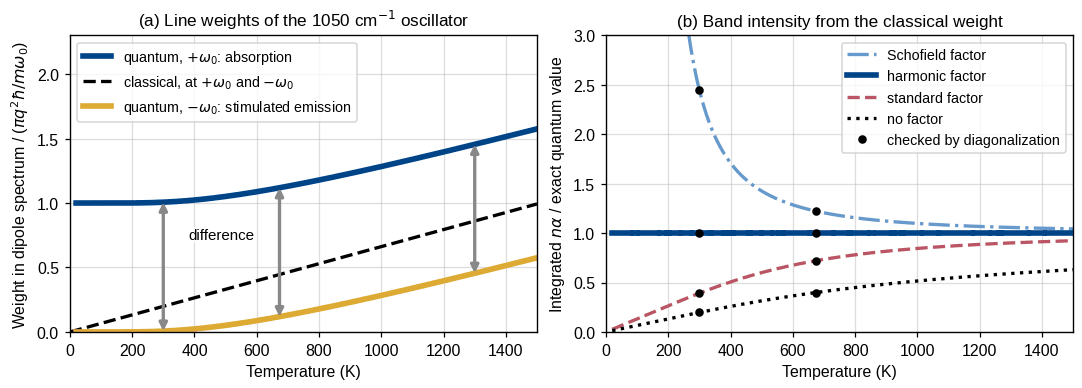

**1. A charged harmonic oscillator absorbs infrared light at $\omega_0$. In panel (a), compare the three grey arrows. What happens to its band intensity on heating?**

It stays constant. Net absorption is upward transitions minus stimulated emission, and the arrows all have the same length. From level $n$, the upward strength is proportional to $n+1$ and the downward strength to $n$. Heating raises both averages equally.

**2. At what temperature does $kT$ equal one quantum $\hbar\omega_0$?**

The classical weight is $\pi q^2kT/m\omega_0^2$ (charge $q$, mass $m$). In the units of the axis this is just $kT/\hbar\omega_0$, so look for where the black dashed line reaches 1: at the right edge, near 1500 K. Room temperature supplies only about a fifth of a quantum.

**3. Suppose a classical simulation's weight at $+\omega_0$ replaces the quantum one in the absorption formula. Can panel (a) predict the error at 300 K?**

Yes. The formula multiplies either weight by the same factor, which cancels in the ratio. Divide the height of the black dashed line by that of the blue curve: about 0.2. The lowest black dot at 300 K in panel (b) confirms it.

**4. The standard and Schofield factors, which multiply the classical weight, both obey detailed balance. Why do they still fail in panel (b)?**

Detailed balance fixes the *ratio* of the yellow to the blue weight, $e^{-\hbar\omega_0/kT}$. Absorption needs their *difference*, the arrow length. Both factors get the ratio right and the length wrong; the harmonic factor gets both right.

The error also changes with temperature. Follow the salmon curve between its two dots, from 300 K to about 673 K: the band seems to grow about 1.8-fold. The Schofield curve makes the same band shrink by half. With the number of oscillators, $q$, $m$ and $\omega_0$ fixed, the true change is zero, so either trend could be misread as bonds forming or breaking.